Dear colleague,

The counting statistics of your wire can be built from a model with two fermion modes. I solve that model first, then show that the Levitov--Lesovik formula is a product of copies of it, and finally apply the formula to a diffusive line with Fano factor $1/3$.

\paragraph{Two modes.}
Take one spinless mode on the left and one on the right, with annihilation operators $c_L,c_R$ and the same energy $E$. This energy contributes a phase that cancels from all probabilities, so I drop it from the Hamiltonian. Initially the modes are independently occupied with probabilities
\begin{equation}
f_{L,R}=\frac{1}{1+\exp[(E-\mu_{L,R})/k_B\Theta]},\qquad \mu_L-\mu_R=eV>0,
\end{equation}
where $\Theta$ is the temperature and $e>0$ the elementary charge. In the basis $|N_LN_R\rangle=|00\rangle,|10\rangle,|01\rangle,|11\rangle$ the density matrix $\rho$ is diagonal, with weights $(1-f_L)(1-f_R)$, $f_L(1-f_R)$, $f_R(1-f_L)$ and $f_Lf_R$. For a time $\tau$ the modes are coupled by
\begin{equation}
H=\hbar\gamma\,(c_R^\dagger c_L+c_L^\dagger c_R),\qquad U=e^{-iH\tau/\hbar}.
\end{equation}
With $\alpha=\gamma\tau$, a single electron crosses with probability $T=\sin^2\alpha$.

\paragraph{Opposite phases on the two branches.}
Measure $N_R=c_R^\dagger c_R$ before and after the coupling, and call its increase $q$. Define $\chi(\lambda)=\sum_qP(q)e^{i\lambda q}$; the cumulants are the derivatives of $\ln\chi$ with respect to $i\lambda$ at $\lambda=0$. Since $\rho$ commutes with $N_R$, the first measurement leaves it unchanged, and
\begin{equation}\label{eq:ctp}
\chi=\mathrm{Tr}\bigl[e^{i\lambda N_R}Ue^{-i\lambda N_R}\rho\,U^\dagger\bigr]
=\mathrm{Tr}\bigl[U_\lambda\,\rho\,U_{-\lambda}^\dagger\bigr],\qquad
U_\lambda=e^{i\lambda N_R/2}Ue^{-i\lambda N_R/2}.
\end{equation}
The second form follows by halving each exponential and using the cyclic property of the trace.

This trace is a closed time path: $U_\lambda$ runs forward and $U_{-\lambda}^\dagger$ runs back. In the Hamiltonian of the forward branch $c_R^\dagger c_L$ carries the gauge phase $e^{i\lambda/2}$, and in that of the backward branch it carries $e^{-i\lambda/2}$. Equal phases would give $\mathrm{Tr}[U_\lambda\rho U_\lambda^\dagger]=1$ by unitarity, so it is their difference that counts electrons.

\paragraph{Solution.}
The Hamiltonian annihilates $|00\rangle$ and, by the Pauli principle, $|11\rangle$, so $U_\lambda$ leaves both unchanged. On the pair $|10\rangle,|01\rangle$ it acts as
\begin{equation}\label{eq:u}
u_\lambda=\begin{pmatrix}\cos\alpha&-ie^{-i\lambda/2}\sin\alpha\\-ie^{i\lambda/2}\sin\alpha&\cos\alpha\end{pmatrix}.
\end{equation}
The trip forward and back is therefore
\begin{equation}
M=u_{-\lambda}^\dagger u_\lambda=
\begin{pmatrix}1-T+Te^{i\lambda}&-\sin2\alpha\,\sin(\lambda/2)\\ \sin2\alpha\,\sin(\lambda/2)&1-T+Te^{-i\lambda}\end{pmatrix},
\qquad \det M=1.
\end{equation}
The two half phases have added to a whole phase for each crossing. Weighting the diagonal elements $1,M_{11},M_{22},1$ with $\rho$ gives
\begin{equation}\label{eq:cell}
\chi=1+Tf_L(1-f_R)(e^{i\lambda}-1)+Tf_R(1-f_L)(e^{-i\lambda}-1).
\end{equation}
With $f=\mathrm{diag}(f_L,f_R)$ and $\det M=1$, this is also $\det(1-f+fM)$.

There are three outcomes, with probabilities $P(1)=Tf_L(1-f_R)$, $P(-1)=Tf_R(1-f_L)$ and $P(0)=1-P(1)-P(-1)$. The Fermi functions give $P(1)/P(-1)=e^{eV/k_B\Theta}$ at any $E$. Writing $D=f_L-f_R$ and $B=f_L+f_R-2f_Lf_R$, we have $\langle q\rangle=\langle q^3\rangle=TD$ and $\langle q^2\rangle=TB$, so the first three cumulants are
\begin{equation}\label{eq:kappa}
\kappa_1=TD,\qquad \kappa_2=TB-T^2D^2,\qquad \kappa_3=TD-3T^2BD+2T^3D^3.
\end{equation}

For numbers, take $V$ = 0.05 mV, $\Theta$ = 0.1 K, an assumed transmission $T=2/3$, and $E$ midway between the chemical potentials. Then $eV/k_B\Theta$ = 5.80, $f_L$ = 0.948 and $f_R$ = 0.0521. The electron number on the right rises with probability 0.5990, falls with probability 0.0018 and stays the same with probability 0.3992. The cumulants are $\kappa_1$ = 0.597, $\kappa_2$ = 0.244 and $\kappa_3$ = −0.0532.

\paragraph{The general statement.}
Now take noninteracting electrons that scatter elastically between two equilibrium reservoirs at fixed voltage. The leads have equal numbers of channels, with each spin direction counted separately, and the scattering matrix $S(E)$ is unitary. Count for a time $t$ so long that $S$ and the Fermi functions vary little over the energy $h/t$; at zero temperature the condition on the Fermi functions is replaced by $eVt/h\gg1$. We keep the term of $\ln\chi$ proportional to $t$.

Waves whose energies are spaced by $h/t$ are orthogonal over the counting time. Each channel therefore supplies one incoming mode from each side per energy cell of width $h/t$, and elastic scattering keeps the cells independent.

Within a cell, Eq.~(\ref{eq:ctp}) holds with $S$ as the one-particle evolution. Put $S_\lambda=e^{i\lambda\Pi/2}Se^{-i\lambda\Pi/2}$, where $\Pi$ projects on the right lead. A state with given occupations is a Slater determinant, so its contribution to the trace is the principal minor of $S_{-\lambda}^\dagger S_\lambda$ on the occupied modes. Summing the minors with their Fermi weights gives
\begin{equation}
\chi_{\mathrm{cell}}=\det\bigl(1-f+fS_{-\lambda}^\dagger S_\lambda\bigr),
\end{equation}
where $f$ equals $f_L$ on the left modes and $f_R$ on the right ones.

By the polar decomposition, $S$ is a direct sum of blocks $u_0$ of the form (\ref{eq:u}), one for each transmission eigenvalue $T_n$, multiplied on either side by unitary matrices that act within the separate leads. These matrices commute with $\Pi$ and $f$ and drop out of the determinant, which becomes a product of factors (\ref{eq:cell}). Adding the logarithms, with $t\,dE/h$ cells in an interval $dE$, gives the Levitov--Lesovik formula
\begin{equation}\label{eq:LL}
\ln\chi=\frac{t}{h}\sum_n\int dE\,\ln\Bigl[1+T_nf_L(1-f_R)(e^{i\lambda}-1)+T_nf_R(1-f_L)(e^{-i\lambda}-1)\Bigr].
\end{equation}
The argument of the logarithm is the two-mode result, unchanged. The cumulants of the total count are thus
\begin{equation}\label{eq:C}
C_k=\frac{t}{h}\sum_n\int dE\,\kappa_k(T_n,E).
\end{equation}

\paragraph{Zero temperature.}
From here on let the $T_n$ be independent of energy. At $\Theta=0$ we have $f_L=1$ and $f_R=0$ between the chemical potentials, and the integrand of Eq.~(\ref{eq:LL}) vanishes elsewhere. Each channel makes $A=eVt/h$ attempts:
\begin{equation}
\chi=\prod_n\bigl(1-T_n+T_ne^{i\lambda}\bigr)^A.
\end{equation}
For one channel and integer $A$ this is the binomial law, $P(q)=\binom{A}{q}T^q(1-T)^{A-q}$. Setting $D=B=1$ in Eq.~(\ref{eq:kappa}) gives the cumulants per attempt,
\begin{equation}
\kappa_1=T,\qquad \kappa_2=T(1-T),\qquad \kappa_3=T(1-T)(1-2T).
\end{equation}
The Fano factor $F=C_2/C_1$ of one channel is $1-T$. Our choice $T=2/3$ thus has $F=1/3$ and $C_3/C_1=-1/9$.

\paragraph{The diffusive line.}
I represent your Cu wire by a model metal line, into which no property of copper enters. It satisfies the premises of Eq.~(\ref{eq:LL}), is phase coherent, and is much longer than the mean free path and much shorter than the localization length. Its conductance is $ge^2/h$ with $g\gg1$. Under these conditions Dorokhov's distribution applies: $T=1/\cosh^2x$, with $x>0$ distributed uniformly with density $g$. Substituting $y=\tanh x$, the disorder averages are
\begin{equation}
\sum_nT_n^k=g\int_0^1(1-y^2)^{k-1}\,dy=g,\quad\frac{2g}{3},\quad\frac{8g}{15}\qquad(k=1,2,3).
\end{equation}
At zero temperature these give
\begin{equation}
C_1=gA,\qquad F=1-\frac23=\frac13,\qquad \frac{C_3}{C_1}=1-2+\frac{16}{15}=\frac1{15}.
\end{equation}

Compare the line with a uniform conductor made of $3g/2$ channels, each a copy of our model with $T=2/3$. Its three sums are $g$, $2g/3$ and $4g/9$. Since $\kappa_1$ and $\kappa_2$ contain no power of $T$ above the second, the two conductors have the same mean count and the same variance at any bias and temperature. Their third cumulants differ by
\begin{equation}\label{eq:diff}
C_3^{\mathrm{line}}-C_3^{\mathrm{uniform}}=\frac{8g}{45}\,\frac{t}{h}\int dE\,D^3,
\end{equation}
which is positive for $V>0$.

Take an assumed $g$ = 200, so that the uniform conductor has 300 channels, and count for $t$ = 50 ns at the voltage used above. Then $A$ = 604. Because $\int D\,dE=eV$, both conductors have $C_1=gA$ at either temperature, a current $eC_1/t$ of 387 nA. The zero-temperature results and a numerical integration of Eq.~(\ref{eq:C}) give these values for the two models:

\begin{center}
\begin{tabular}{lccc}
\hline
Conductor & $\Theta$ (K) & $C_2/C_1$ & $C_3/C_1$\\
\hline
Diffusive line & 0 & $1/3$ & $1/15$\\
Uniform, $T=2/3$ & 0 & $1/3$ & $-1/9$\\
Diffusive line & 0.1 & 0.565 & 0.201\\
Uniform, $T=2/3$ & 0.1 & 0.565 & 0.112\\
\hline
\end{tabular}
\end{center}

A measured Fano factor of $1/3$ therefore does not tell you which of the two conductors you have, whereas the third cumulant does. At zero temperature its sign decides. At 0.1 K and this bias both values are positive, and you would have to resolve the difference (\ref{eq:diff}), which is 0.0885 in $C_3/C_1$.

Integrating Eq.~(\ref{eq:C}) at other biases and temperatures shows when the sign of the third cumulant is enough: the plot gives $C_3/C_1$ for both conductors against $eV/k_B\Theta$, the only parameter on which it depends, with our example marked at 5.80. The curves merge at low bias and separate toward the zero-temperature values $1/15$ and $-1/9$ at high bias. The line stays positive throughout, while the uniform conductor turns negative above $eV/k_B\Theta\approx$ 12, so beyond that point the sign alone tells them apart.

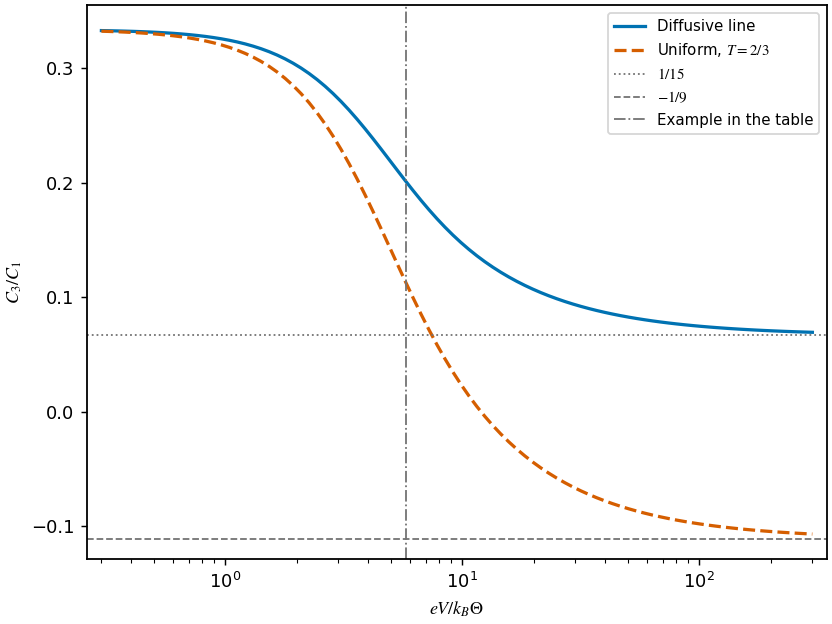

With best regards